\section*{Resist depth and pillar height in silver bumps plated through a mask}

\subsection*{Model and conventions}

Silver is plated from a dilute bath into cylindrical cavities with inert walls. The pieces of the model:

\begin{itemize}
\item $L$: cavity depth from seed layer to resist mouth. $h(t)$: height of the flat deposit, with $h(0)=0$ and $0\le h\le L$.
\item $c$: bulk concentration of the depositing silver ion. $D$: its diffusivity. $V$: molar volume of the deposit.
\item $d$: external diffusion length, defined so that a flux $J$ causes a concentration drop $Jd/D$ between bulk and mouth. It is the same for all cavities.
\item Deposition is first order and irreversible, $J=kc_s$, where $c_s$ is the concentration at the deposit. All cavities share one potential, hence one $k$.
\item Ions move by diffusion alone, and the concentration profile is steady at each height.
\end{itemize}

The diffusion path inside the cavity has length $L-h$. Two expressions for the same flux hold:
\begin{equation}
J=kc_s,\qquad J=\frac{D(c-c_s)}{L-h+d}.
\end{equation}
Eliminating $c_s$ gives
\begin{equation}
J=\frac{Dc}{L-h+d+D/k}.
\label{flux}
\end{equation}
Three lengths in series oppose the flux: remaining cavity, external layer, and kinetic length $D/k$. Write
\begin{equation}
A=L+d+\frac{D}{k},\qquad \theta=VDct .
\end{equation}
The growth law $dh/dt=VJ$ becomes $(A-h)\,dh=VDc\,dt$. At constant $k$ it integrates to
\begin{equation}
Ah-\tfrac12h^2=\theta,\qquad h=A-\sqrt{A^2-2\theta}.
\label{height}
\end{equation}
The minus sign before the root satisfies $h(0)=0$.

\subsection*{Sensitivity to depth}

Change $L$ at fixed $t$, $d$, $D$, $k$, $c$. Then $dA=dL$, and differentiation of the height law gives $h\,dL+(A-h)\,dh=0$. Define $S$ as the height lost per unit of extra depth:
\begin{equation}
S=-\left(\frac{\partial h}{\partial L}\right)_t=\frac{h}{A-h}.
\label{sens}
\end{equation}
A deeper cavity gives a shorter bump. For a depth excess $\delta$ the first-order height loss is $S\delta$.

With $\tau=2\theta/A^2$, the root in (\ref{height}) gives a second form:
\begin{equation}
S=\frac{1}{\sqrt{1-\tau}}-1.
\label{tau}
\end{equation}
Uses of the two forms:
\begin{itemize}
\item Equal height: use (\ref{sens}). $S$ falls when $A$ rises.
\item Equal time: use (\ref{tau}). $S$ rises when $\tau$ rises.
\end{itemize}

The recess $g=L-h$ responds by $\partial g/\partial L=1+S$. For $h>0$ this exceeds 1, so depth variation is amplified in the recess. Amplification in the height itself means $S>1$, or $h>A/2$. It can occur below the mouth if and only if $L>d+D/k$.

\subsection*{Base case}

The bath is a model silver bath. Nominal depth is $L=40~\mu$m, the depth excess is $\delta=1~\mu$m, the target height is $h=20~\mu$m, and $c=50$ mol/m$^3$. Assumed parameters are $d=30~\mu$m, $D=1000~\mu$m$^2$/s, $k=100~\mu$m/s and $V=10$ cm$^3$/mol. The numerical results below belong to this model.

The kinetic length is $D/k=10~\mu$m, so $A=80~\mu$m. The plating time follows from (\ref{height}):
\begin{equation}
t=\frac{Ah-h^2/2}{VDc}=2800\ \mathrm{s}.
\end{equation}
The sensitivity is $S=0.333$ and the first-order height loss is $0.333~\mu$m. The recess grows by $1.33~\mu$m.

Finite variation: inserting $A+\delta$ in (\ref{height}) at the same $\theta$ gives a loss of $0.327~\mu$m. A cavity shallower by $\delta$ gains $0.340~\mu$m. The asymmetry has a definite sign, since
\begin{equation}
\left(\frac{\partial^2h}{\partial L^2}\right)_t=\frac{2\theta}{(A-h)^3}>0 .
\end{equation}

\subsection*{Question}

One condition is changed at a time. Does the height loss caused by the same depth excess rise or fall, and by how much?

\begin{enumerate}
\item Stronger stirring lowers $d$ to $15~\mu$m.
\item A less negative potential lowers $k$ to $25~\mu$m/s.
\item The bath concentration rises to $60$ mol/m$^3$.
\item The diffusivity rises to $1200~\mu$m$^2$/s, with $d$ and $k$ kept.
\item Plating continues until the nominal cavity is full.
\item The total current is held constant instead of the potential.
\end{enumerate}

For changes 1--4 and 6, two comparisons are made. \emph{Equal time} keeps the base plating time. \emph{Equal height} adjusts the time until the nominal bump again reaches $20~\mu$m. Change 5 alters the time itself.

\subsection*{Change 1: stronger stirring}

\textbf{Reasoning.} Stirring removes a resistance that all cavities share. The cavity depth becomes a larger share of the total, so the bumps become more sensitive to it. At equal height,
\begin{equation}
\frac{S'}{S}=\frac{A-h}{A'-h}>1 ,
\end{equation}
where primes mark changed values. At equal time the nominal bump also grows taller. Since $S$ increases with $h$ at fixed $A'$, the equal-time loss exceeds the equal-height loss.

\textbf{Calculation.} $A'=65~\mu$m.
\begin{itemize}
\item Equal height: $S$ is multiplied by $1.33$. The loss is $0.444~\mu$m.
\item Equal time: $\tau$ rises from $0.438$ to $0.663$. The nominal height becomes $27.3~\mu$m and the loss $0.722~\mu$m.
\end{itemize}
Faster plating is bought with a larger height spread, and a shorter plating time does not undo the increase at the target height.

\subsection*{Change 2: less negative potential}

\textbf{Reasoning.} Lower $k$ lengthens $D/k$, which is another resistance shared by all cavities. $A$ rises, so $S$ falls at equal height. At equal time $h$ falls as well, which lowers $S$ further.

The potential shift follows from the Tafel law $k\propto\exp(-\alpha FE/RT)$, where $E$ is the electrode potential. With an assumed transfer coefficient $\alpha=0.5$ at $298$ K,
\begin{equation}
E'-E=\frac{RT}{\alpha F}\ln\frac{k}{k'}=71.2\ \mathrm{mV}.
\end{equation}

\textbf{Calculation.} $D/k'=40~\mu$m and $A'=110~\mu$m.
\begin{itemize}
\item Equal height: the loss is $0.222~\mu$m. The plating time rises to $4000$ s.
\item Equal time: the nominal height is $13.6~\mu$m and the loss $0.141~\mu$m.
\end{itemize}
At the target height, uniformity improves at the price of time.

\subsection*{Change 3: more silver in the bath}

\textbf{Reasoning.} Concentration multiplies the growth rate of every cavity by the same factor. It does not enter $A$. At equal height $S$ is therefore unchanged, and the time scales as $1/c$. At equal time $\tau\propto c$, so $S$ rises. For a small change,
\begin{equation}
\frac{\partial S}{\partial\ln c}=\frac{\tau}{2(1-\tau)^{3/2}}=\frac{\tau}{2}(1+S)^3 .
\label{logc}
\end{equation}
The right side grows with $\tau$. A linear step in $\ln c$ from the base case therefore underestimates the rise.

\textbf{Calculation.}
\begin{itemize}
\item Linear estimate at equal time: $S'\approx0.428$.
\item Full formula at equal time: $S'=0.451$, with nominal height $24.9~\mu$m and loss $0.451~\mu$m.
\item Equal height: the loss stays at $0.333~\mu$m, and the time falls to $2333$ s.
\end{itemize}
The extra loss at equal time comes entirely from the taller bump.

\subsection*{Change 4: higher diffusivity}

\textbf{Reasoning.} Diffusivity enters twice. It speeds transport through $\theta\propto D$, and it lengthens $D/k$, because the surface reaction takes a larger share of the total resistance. At equal height the second effect remains: $A$ rises and $S$ falls. At equal time the two compete:
\begin{equation}
\frac{\partial\ln\tau}{\partial\ln D}=1-\frac{2D/k}{A}=\frac{L+d-D/k}{L+d+D/k}.
\label{logd}
\end{equation}
The sign depends on whether transport or reaction has the longer length. In the base case $D/k<L+d$, so $S$ rises. The slope of $S$ is that of (\ref{logc}) multiplied by (\ref{logd}), a factor $0.750$.

\textbf{Calculation.} $A'=82~\mu$m.
\begin{itemize}
\item Equal height: the loss falls to $0.323~\mu$m.
\item Equal time: the linear estimate is $S'\approx0.404$. The full formula gives $S'=0.414$, with nominal height $24~\mu$m and loss $0.414~\mu$m.
\end{itemize}
The two comparisons have opposite signs. A statement about diffusivity and uniformity needs its comparison named.

\textbf{Reversal at slow kinetics.} Set $k=10~\mu$m/s before and after the change, and keep the base plating time. Now $D/k>L+d$. The same rise in $D$ lowers $S$ from $0.0523$ to $0.0501$, while the nominal height rises from $8.45~\mu$m to $9.06~\mu$m. The height has to rise, since differentiation of (\ref{height}) gives
\begin{equation}
\left(\frac{\partial h}{\partial\ln D}\right)_t=\frac{h(L+d-h/2)}{A-h}>0 .
\end{equation}

\subsection*{Change 5: plating to the mouth}

\textbf{Reasoning.} $A$ is fixed and $h$ rises to $L$. The numerator of $S=h/(A-h)$ grows and the denominator shrinks, so $S$ grows faster than in proportion to height. At the mouth
\begin{equation}
S_{\rm mouth}=\frac{L}{d+D/k}.
\end{equation}

\textbf{Calculation.} The time is multiplied by $1.71$ and the sensitivity by $3$. In the base bath $L=d+D/k$, so $S$ reaches $1$ at the mouth and stays below this value earlier. The cavity deeper by $\delta$ then falls short of the nominal height by $0.964~\mu$m, calculated with the finite depth difference.

With the stirred bath of change 1, the mouth value is $S=1.60$. The height threshold for amplification is then $A'/2=32.5~\mu$m, below the mouth. Stirring has moved the process into the range where a depth error produces a larger height error.

\subsection*{Change 6: constant total current}

Let all cavities have equal cross section, let the whole current deposit silver, and let the depth deviations average to zero. To first order in these deviations, constant total current then means a constant growth rate of the nominal cavity. The common potential is free to vary, so $k$ depends on time. It starts at the base value $k_0$, and $A$ denotes the initial length $L+d+D/k_0$.

\textbf{Reasoning.} At constant potential the total length falls from $A$ to $A-h$ during filling. At constant current it has to stay at $A$. The kinetic length makes up for the filled part of the cavity:
\begin{equation}
\frac{D}{k(t)}=\frac{D}{k_0}+h(t).
\end{equation}
A given depth difference is compared with a longer total length, so $S$ should be smaller.

\textbf{Derivation.} Let $y$ be the excess recess of a cavity deeper by $\delta$, with $y(0)=\delta$. Its total length is $A+y$. The nominal rate is $v=VDc/A$, hence
\begin{equation}
\frac{dy}{dt}=v-\frac{vA}{A+y}=\frac{vy}{A+y}.
\end{equation}
With $v\,dt=dh$, integration gives
\begin{equation}
h=A\ln\frac{y}{\delta}+y-\delta .
\end{equation}
For $\delta\to0$ at fixed $h$ this yields $y=\delta e^{h/A}$. The height loss is $y-\delta$, so
\begin{equation}
S_I=e^{h/A}-1 .
\label{galv}
\end{equation}
For $0<x<1$ the inequality $1-x<e^{-x}$ gives $e^x<1/(1-x)$. With $x=h/A$ it proves $S_I<S$ at equal height. At equal time the nominal height is $\theta/A$, so $S_I=e^{\tau/2}-1$. The same inequality with $x=\tau$, followed by a square root, proves $S_I<S$ again.

\textbf{Calculation.}
\begin{itemize}
\item Equal height: the loss is $0.284~\mu$m. The time rises to $3200$ s, and $k$ ends at $33.3~\mu$m/s.
\item Equal time: the nominal height is $17.5~\mu$m and the loss $0.245~\mu$m.
\end{itemize}

\subsection*{Summary of responses}

Losses are first-order values $S\delta$ for the depth excess of $1~\mu$m. All entries are in $\mu$m.

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $h$, equal time & loss, equal time & loss, equal height\\
\hline
Base & 20 & 0.333 & 0.333\\
1: lower $d$ & 27.3 & 0.722 & 0.444\\
2: lower $k$ & 13.6 & 0.141 & 0.222\\
3: higher $c$ & 24.9 & 0.451 & 0.333\\
4: higher $D$ & 24 & 0.414 & 0.323\\
6: constant current & 17.5 & 0.245 & 0.284\\
\hline
\end{tabular}
\end{center}

At constant potential and equal height, the sign follows from $A$ alone: a longer shared resistance $d+D/k$ lowers the loss, a shorter one raises it, and concentration drops out. At equal time, the sign follows from $\tau=2VDct/A^2$.

Deposit height $h$ is varied from the seed layer to the mouth, and the sensitivity $S$ is plotted for the base case, changes 1 and 2, and constant current, with $L=40~\mu$m and $D=1000~\mu$m$^2$/s held fixed. The base case has $d=30~\mu$m and $k=100~\mu$m/s; change 1 lowers only $d$ to $15~\mu$m, change 2 lowers only $k$ to $25~\mu$m/s, and the constant-current curve starts from the base values. At every height above zero, stirring raises $S$ while the lower $k$ and constant current reduce it, and only the stirred bath crosses $S=1$ below the mouth, at $h=32.5~\mu$m.

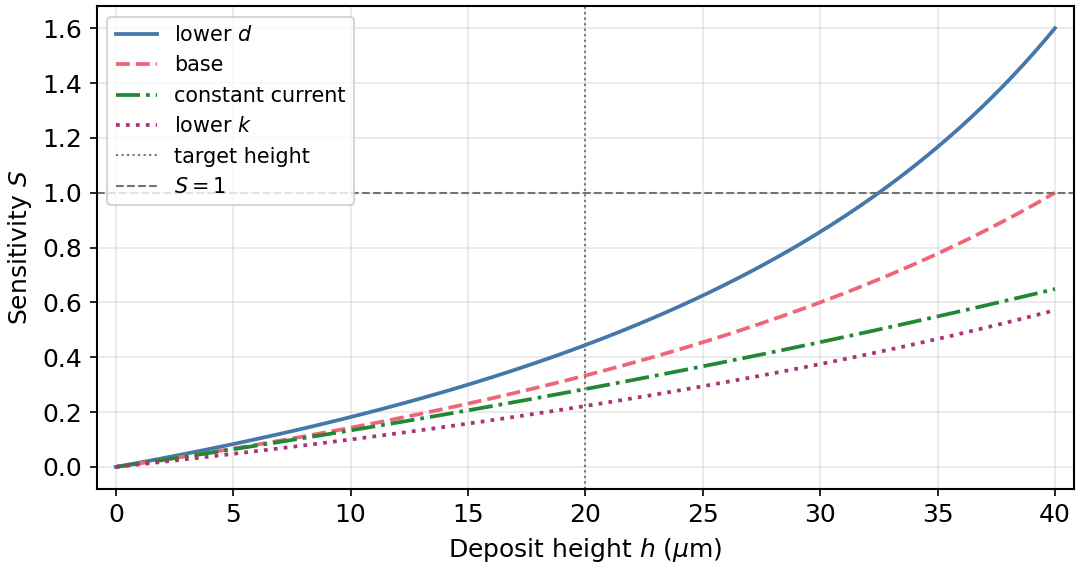

